# Dust lattice waves in a Yukawa chain

A row of equal, negatively charged spheres floats in the sheath above a grooved electrode. The problems below derive its one longitudinal and two transverse wave branches, then the spacing at which the row buckles into a zigzag. The last problem puts in numbers for glass spheres in nitrogen.

**Conventions**

- The groove and the chain run along $x$, $y$ points across the groove and $z$ points up. The spacing at rest is $\Delta$.
- The chain is infinite, or closed periodically with an even number of spheres. The sheath is uniform along $x$.
- Each sphere has mass $m$, radius $a$ and constant charge $Q=-Ze$, with $Z>0$.
- Two spheres a distance $r$ apart have the Yukawa energy
$$U(r)=\frac{Q^2}{4\pi\varepsilon_0 r}\,e^{-r/\lambda},$$
where $\lambda$ is the screening length. All forces between spheres come from this energy.
- The two parameters of the chain are
$$\kappa=\frac{\Delta}{\lambda},\qquad \Omega^2=\frac{Q^2}{4\pi\varepsilon_0 m\Delta^3}.$$
- Waves vary as $e^{i(kn\Delta-\omega t)}$, with $n$ the number of the sphere. The symbol $\omega$ is an angular frequency, and values in Hz are $\omega/2\pi$.
- Only nearest neighbours interact, except in Problem 6 and where Problem 8 uses its sums. Gas drag enters in Problem 7.

## Problem 1. The two spring constants of a bond

Two neighbours are displaced by small amounts. Let $\delta_x,\delta_y,\delta_z$ be the differences of their displacements. Expand the bond energy to second order and find the spring constants along and across the chain.

**Solution.** The bond length is
$$r=\sqrt{(\Delta+\delta_x)^2+\delta_y^2+\delta_z^2}\approx\Delta+\delta_x+\frac{\delta_y^2+\delta_z^2}{2\Delta}.$$
Inserting this in $U(r)$ gives, to second order,
$$U(r)\approx U(\Delta)+U'(\Delta)\,\delta_x+\tfrac12U''(\Delta)\,\delta_x^2+\frac{U'(\Delta)}{2\Delta}\left(\delta_y^2+\delta_z^2\right).$$
The linear term cancels in the sum over a periodic chain, because each displacement enters once with a plus sign and once with a minus sign. The spring constants are therefore $K_\parallel=U''(\Delta)$ and $K_\perp=U'(\Delta)/\Delta$. Differentiating the Yukawa energy gives
$$K_\parallel=m\Omega^2(2+2\kappa+\kappa^2)e^{-\kappa},\qquad K_\perp=-m\Omega^2(1+\kappa)e^{-\kappa}.$$

The signs differ. The repulsion weakens with distance, so $K_\parallel$ is positive. A sideways displacement lengthens the bond and so lowers its energy. The transverse spring is negative, and a straight chain needs outside confinement.

## Problem 2. The longitudinal branch

Find $\omega(k)$ for motion along the chain, and the speed of long waves.

**Solution.** Sphere $n$, displaced by $u_n$ along $x$, is pulled by its two bonds:
$$m\ddot u_n=K_\parallel\,(u_{n+1}-2u_n+u_{n-1}).$$
The wave form turns this into
$$m\omega^2=K_\parallel\left(2-e^{ik\Delta}-e^{-ik\Delta}\right)=4K_\parallel\sin^2\frac{k\Delta}{2}.$$
With the spring constant of Problem 1,
$$\boxed{\;\omega_\parallel^2=4\Omega^2(2+2\kappa+\kappa^2)\,e^{-\kappa}\sin^2\frac{k\Delta}{2}\;}$$

For $k\Delta\to0$ the sine becomes its argument, and $\omega_\parallel=c_\parallel k$ with
$$c_\parallel=\Omega\Delta\sqrt{(2+2\kappa+\kappa^2)\,e^{-\kappa}}.$$
This branch is acoustic: its frequency vanishes at $k=0$, where the whole chain slides along the groove without restoring force. Its highest frequency lies at the zone boundary $k\Delta=\pi$, where neighbours move in opposite directions.

## Problem 3. What the groove and the sheath supply

Let $\phi(y,z)$ be the time-averaged potential of the sheath without the chain. The groove is mirror-symmetric in $y$. Find the frequencies $\omega_y$ and $\omega_z$ of a single trapped sphere, and show that their squares have a sum fixed by the local space charge.

**Solution.** The sphere has the energy $Q\phi(y,z)+mgz$. Gravity is linear in $z$, so it helps to set the equilibrium height but does not enter the curvature there. Mirror symmetry removes the mixed $yz$ term at $y=0$. The two trap frequencies follow from
$$m\omega_y^2=Q\frac{\partial^2\phi}{\partial y^2},\qquad m\omega_z^2=Q\frac{\partial^2\phi}{\partial z^2}.$$
Let the sheath have the net positive charge density $e\,n_s$ at the sphere, where $n_s$ is the excess of singly charged ions over electrons. Poisson's equation, with no variation along $x$, reads
$$\frac{\partial^2\phi}{\partial y^2}+\frac{\partial^2\phi}{\partial z^2}=-\frac{e\,n_s}{\varepsilon_0}.$$
Multiplying by $Q/m=-Ze/m$ gives
$$\omega_y^2+\omega_z^2=\frac{Ze^2n_s}{\varepsilon_0m}.$$

At fixed charge and space charge, a groove that confines more strongly sideways confines less strongly in height.

## Problem 4. The transverse branches

Find $\omega(k)$ for motion in height and across the groove. Show that both branches are backward, and that measured band edges determine $\kappa$.

**Solution.** For the vertical displacement $z_n$, measured from equilibrium, trap and bonds add up:
$$m\ddot z_n=-m\omega_z^2z_n+K_\perp(z_{n+1}-2z_n+z_{n-1}).$$
The same step as in Problem 2 gives $m\omega^2=m\omega_z^2+4K_\perp\sin^2(k\Delta/2)$. Since $K_\perp$ is negative,
$$\boxed{\;\omega_{\perp z}^2=\omega_z^2-4\Omega^2(1+\kappa)\,e^{-\kappa}\sin^2\frac{k\Delta}{2}\;}$$
Motion across the groove obeys the same equation with $\omega_y$ in place of $\omega_z$.

At $k=0$ all spheres move together, no bond is strained, and the frequency is that of the single sphere. This finite frequency at $k=0$ makes the branch optical. Differentiating the boxed result with respect to $k$ gives the group velocity
$$\frac{d\omega_{\perp z}}{dk}=-\frac{\Omega^2\Delta(1+\kappa)e^{-\kappa}\sin k\Delta}{\omega_{\perp z}}.$$
For $0<k\Delta<\pi$ and a real positive frequency this is negative, while the phase velocity $\omega/k$ is positive. A wave packet travels against its own crests.

For the band edges, divide the squared longitudinal frequency at $k\Delta=\pi$ by the drop of the squared transverse frequency between $k=0$ and $k\Delta=\pi$. The charge, the mass and the trap cancel:
$$R=\frac{2+2\kappa+\kappa^2}{1+\kappa}=(1+\kappa)+\frac1{1+\kappa}.$$
This is a quadratic equation for $1+\kappa$. Its root above 1 is
$$1+\kappa=\frac{R+\sqrt{R^2-4}}{2}.$$
With $\kappa$ known, the longitudinal band edge yields $\Omega$. For known $m$ and $\Delta$, this gives $|Q|$.

## Problem 5. Softening and the zigzag

Find the spacing at which the straight chain becomes unstable. Then find the amplitude that minimises the energy of a uniform zigzag whose spacing along $x$ is held fixed below that value.

**Solution.** Both transverse branches have their minimum at $k\Delta=\pi$, and both drop by the same amount in $\omega^2$. The branch with the weaker trap therefore reaches zero first. Take $\omega_y<\omega_z$, so that the chain buckles across the groove. The threshold is
$$\boxed{\;\omega_y^2=4\Omega^2(1+\kappa)\,e^{-\kappa}\;}$$
For $\omega_z<\omega_y$ the same condition holds with $\omega_z$, and the zigzag stands upright.

Written out for the spacing, the threshold reads
$$\frac{m\omega_y^2}{4}=\frac{Q^2}{4\pi\varepsilon_0}\,h(\Delta_c),\qquad h(r)=\frac{(1+r/\lambda)\,e^{-r/\lambda}}{r^3}.$$
The function $h$ falls steadily from infinity to zero, because $(1+s)e^{-s}$ has the derivative $-se^{-s}$. There is thus one critical spacing $\Delta_c$. The chain is straight and stable for $\Delta>\Delta_c$.

For $\Delta<\Delta_c$, take the static pattern $y_n=(-1)^nb$, with every spacing along $x$ held at $\Delta$. Every bond now has the length $r=\sqrt{\Delta^2+4b^2}$, and there is one bond per sphere. The energy per sphere is
$$E(b)=\tfrac12m\omega_y^2b^2+U(r).$$
With $dr/db=4b/r$ and $U'(r)/r=-Q^2h(r)/(4\pi\varepsilon_0)$,
$$\frac{dE}{db}=b\left[m\omega_y^2-\frac{Q^2}{\pi\varepsilon_0}\,h(r)\right].$$
The bracket vanishes at $r=\Delta_c$. It is negative for shorter bonds and positive for longer ones, so the energy within this pattern has its minimum there. Hence
$$b=\tfrac12\sqrt{\Delta_c^2-\Delta^2}.$$

Within this pattern, with the spacing along $x$ held uniform, the bond length at the minimum stays at $\Delta_c$ as $\Delta$ is reduced, and the amplitude $b$ grows continuously from zero.

## Problem 6. More distant neighbours

Let every pair of spheres interact. Find the corrected branches, the corrected speed of long longitudinal waves, and the corrected threshold.

**Solution.** A pair $j$ places apart is a bond of length $j\Delta$. In the spring constants this replaces $\Omega^2$ by $\Omega^2/j^3$ and $\kappa$ by $j\kappa$, and the phase difference becomes $jk\Delta$. Summing over $j$,
$$\omega_\parallel^2=4\Omega^2\sum_{j=1}^{\infty}\frac{2+2j\kappa+j^2\kappa^2}{j^3}\,e^{-j\kappa}\sin^2\frac{jk\Delta}{2},$$
$$\omega_{\perp y}^2=\omega_y^2-4\Omega^2\sum_{j=1}^{\infty}G_j\sin^2\frac{jk\Delta}{2},\qquad G_j=\frac{1+j\kappa}{j^3}\,e^{-j\kappa}.$$

For long waves each $\sin^2$ contributes a factor $j^2$. The logarithmic and geometric series then give $c_\parallel^2=\Omega^2\Delta^2S$ with
$$S=-2\ln(1-e^{-\kappa})+\frac{2\kappa}{e^\kappa-1}+\frac{\kappa^2e^\kappa}{(e^\kappa-1)^2}.$$

At $k\Delta=\pi$ the spheres an even number of places apart move together, and their bonds drop out. If the minimum of the branch lies there, the threshold is
$$\omega_y^2=4\Omega^2\sum_{j\ \mathrm{odd}}G_j.$$
To locate the minimum, write $\theta=k\Delta$ and use $|\sin j\theta|\le j\sin\theta$ for $0<\theta<\pi$:
$$\frac{d\omega_{\perp y}^2}{d\theta}=-2\Omega^2\sum_{j=1}^{\infty}jG_j\sin j\theta\le-2\Omega^2\sin\theta\left[G_1-\sum_{j=2}^{\infty}j^2G_j\right].$$
The minimum lies at $\theta=\pi$ if the bracket is positive. After summation this condition reads
$$-\ln(1-e^{-\kappa})+\frac{\kappa}{e^\kappa-1}<2(1+\kappa)e^{-\kappa}.$$
If it holds at one $\kappa$, it holds at every larger one. The reason is that each ratio $j^2G_j/G_1$ with $j\ge2$ has the logarithmic derivative
$$(j-1)\left[\frac{1}{(1+j\kappa)(1+\kappa)}-1\right]<0.$$

## Problem 7. Drag from the gas

The gas has pressure $p$, temperature $T$ and molecular mass $m_g$. Molecules reflect specularly from the sphere, whose radius is far below their mean free path and whose speed $V$ is far below theirs. Find the damping rate and its effect on waves and threshold.

**Solution.** Point particles scatter isotropically from a fixed hard sphere. On average a molecule therefore gives up its whole momentum relative to the sphere. With $\mathbf c$ the molecular velocity relative to the sphere and $n_g=p/k_BT$, the force is
$$\mathbf F=n_gm_g\,\pi a^2\,\langle|\mathbf c|\,\mathbf c\rangle.$$
Seen from the sphere, the Maxwell distribution drifts with $-\mathbf V$. To first order it carries the factor $1-m_g\mathbf c\cdot\mathbf V/k_BT$, which gives
$$\mathbf F=-n_gm_g\,\pi a^2\,\frac{m_g\langle c^3\rangle}{3k_BT}\,\mathbf V.$$
For a Maxwell distribution $\langle c^3\rangle=4(k_BT/m_g)\bar c$, with the mean speed $\bar c=\sqrt{8k_BT/\pi m_g}$. The result is Epstein's drag for specular reflection,
$$\mathbf F=-\frac{4\pi}{3}a^2n_gm_g\bar c\,\mathbf V.$$
Writing $\mathbf F=-m\gamma\mathbf V$ with $m=\frac{4\pi}{3}a^3\rho$ for a sphere of density $\rho$,
$$\gamma=\frac{p\,m_g\bar c}{k_BT\,\rho\,a}.$$

Let $\omega_0^2(k)$ stand for the right-hand side of any branch found above. Drag changes the dispersion relation to $\omega^2+i\gamma\omega=\omega_0^2(k)$, so
$$\omega=-\frac{i\gamma}{2}\pm\sqrt{\omega_0^2(k)-\frac{\gamma^2}{4}}.$$
For $\omega_0>\gamma/2$ the wave oscillates while its amplitude decays at the rate $\gamma/2$. For $\omega_0^2<0$ one solution grows as $e^{\sigma t}$ with
$$\sigma=-\frac\gamma2+\sqrt{\frac{\gamma^2}{4}-\omega_0^2}>0.$$
Growth sets in where $\omega_0^2$ changes sign, whatever the value of $\gamma$. Drag slows the buckling but leaves the threshold where it is.

## Problem 8. Glass spheres above a grooved electrode in nitrogen

Apply the results to the model chain in the table. Find the band edges, the critical spacing, and the initial growth rate and energy minimum of a zigzag held at a uniform spacing along $x$ of 0.5 mm. The sheath and the charges are taken as the same at all spacings.

| Quantity | Value | Status |
|---|---|---|
| sphere diameter $2a$ | 9 µm | given |
| spacing $\Delta$ | 0.6 mm | given |
| N₂ pressure $p$ | 5 Pa | given |
| gas temperature $T$ | 300 K | given |
| molecular mass $m_g$ | 28 amu | given |
| glass density $\rho$ | 2500 kg/m³ | assumed |
| charge number $Z$ | 12000 | assumed |
| screening length $\lambda$ | 0.5 mm | assumed |
| trap frequency across the groove $\omega_y/2\pi$ | 4 Hz | assumed |
| net ion excess $n_s$ | 3 × 10⁸ cm⁻³ | assumed |

**Solution.**

*Chain parameters.* The sphere mass is 9.54 × 10⁻¹³ kg. The spacing gives $\kappa=$ 1.20 and $\Omega=$ 12.7 s⁻¹.

*Trap.* The sum rule of Problem 3 gives a vertical trap frequency $\omega_z/2\pi$ of 16.2 Hz. The weaker confinement is the one across the groove.

*Band edges.* With nearest neighbours the three branches run between these frequencies:

| Branch | at $k=0$ | at $k\Delta=\pi$ |
|---|---|---|
| longitudinal | 0 | 5.36 Hz |
| across the groove | 4 Hz | 2.28 Hz |
| vertical | 16.2 Hz | 15.8 Hz |

All squared transverse frequencies are positive, so the straight chain is stable at the given spacing.

How do the three branches lie relative to one another between the band edges? The plot shows their frequencies with nearest neighbours and without drag, at the spacing of 0.6 mm and the other values of the table. The longitudinal branch rises from zero and crosses the falling branch across the groove at $k\Delta/\pi=$ 0.44, while the vertical branch stays far above both and is nearly flat.

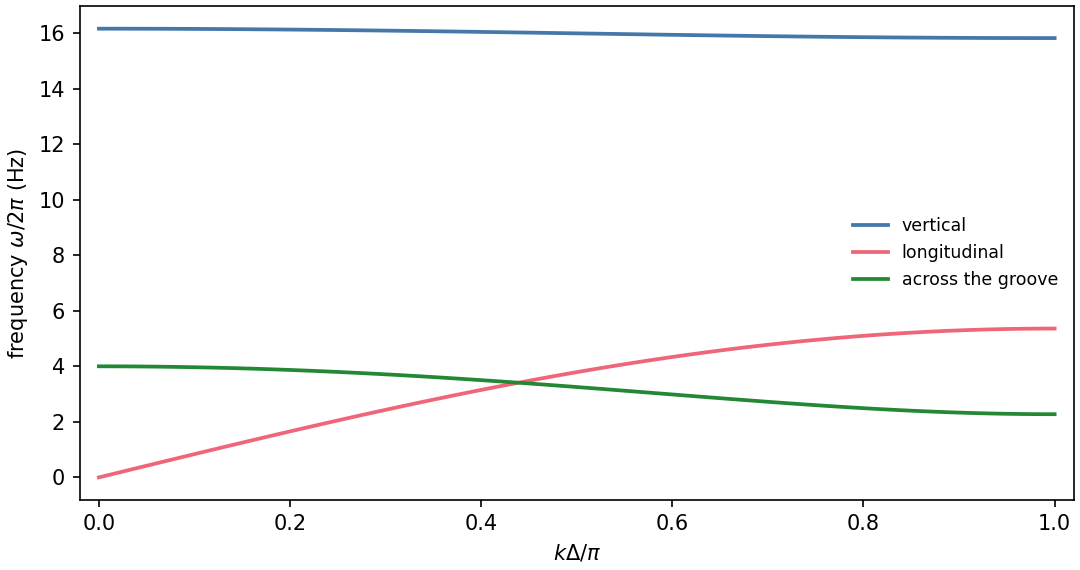

*Drag.* The damping rate is $\gamma=$ 2.38 s⁻¹. Half of it lies below the lowest transverse angular frequency, 14.3 s⁻¹, so both transverse branches oscillate at every $k$. Longitudinal waves oscillate where $\omega_\parallel>\gamma/2$, which excludes a range around $k=0$.

*Threshold.* Solving the condition of Problem 5 gives $\Delta_c=$ 0.538 mm for buckling across the groove. The vertical branch of the straight chain would soften at 0.232 mm. That spacing is smaller, so compression makes the chain buckle sideways first, and the zigzag lies flat in the groove.

*Compressed chain.* At a spacing of 0.5 mm the straight chain is beyond the threshold. A small zigzag grows at first with the rate $\sigma=$ 12.6 s⁻¹. With the spacing along $x$ held uniform, the energy minimum of the zigzag pattern lies at $b=$ 0.0997 mm, so the two rows are $2b=$ 0.199 mm apart.

*Distant neighbours.* The correction differs between the two results:

- The speed of long longitudinal waves, before drag, is 10.1 mm/s with nearest neighbours and 12.4 mm/s with all pairs, a factor of 1.22.
- The critical spacing is 0.5383 mm with nearest neighbours and 0.5397 mm with all pairs, a change of less than one percent. The condition of Problem 6 holds at this threshold and hence at all larger spacings, so the softest mode is the zigzag there too.

For this model chain the nearest-neighbour formula therefore serves for the zigzag threshold, while the long-wave speed calls for the full sum.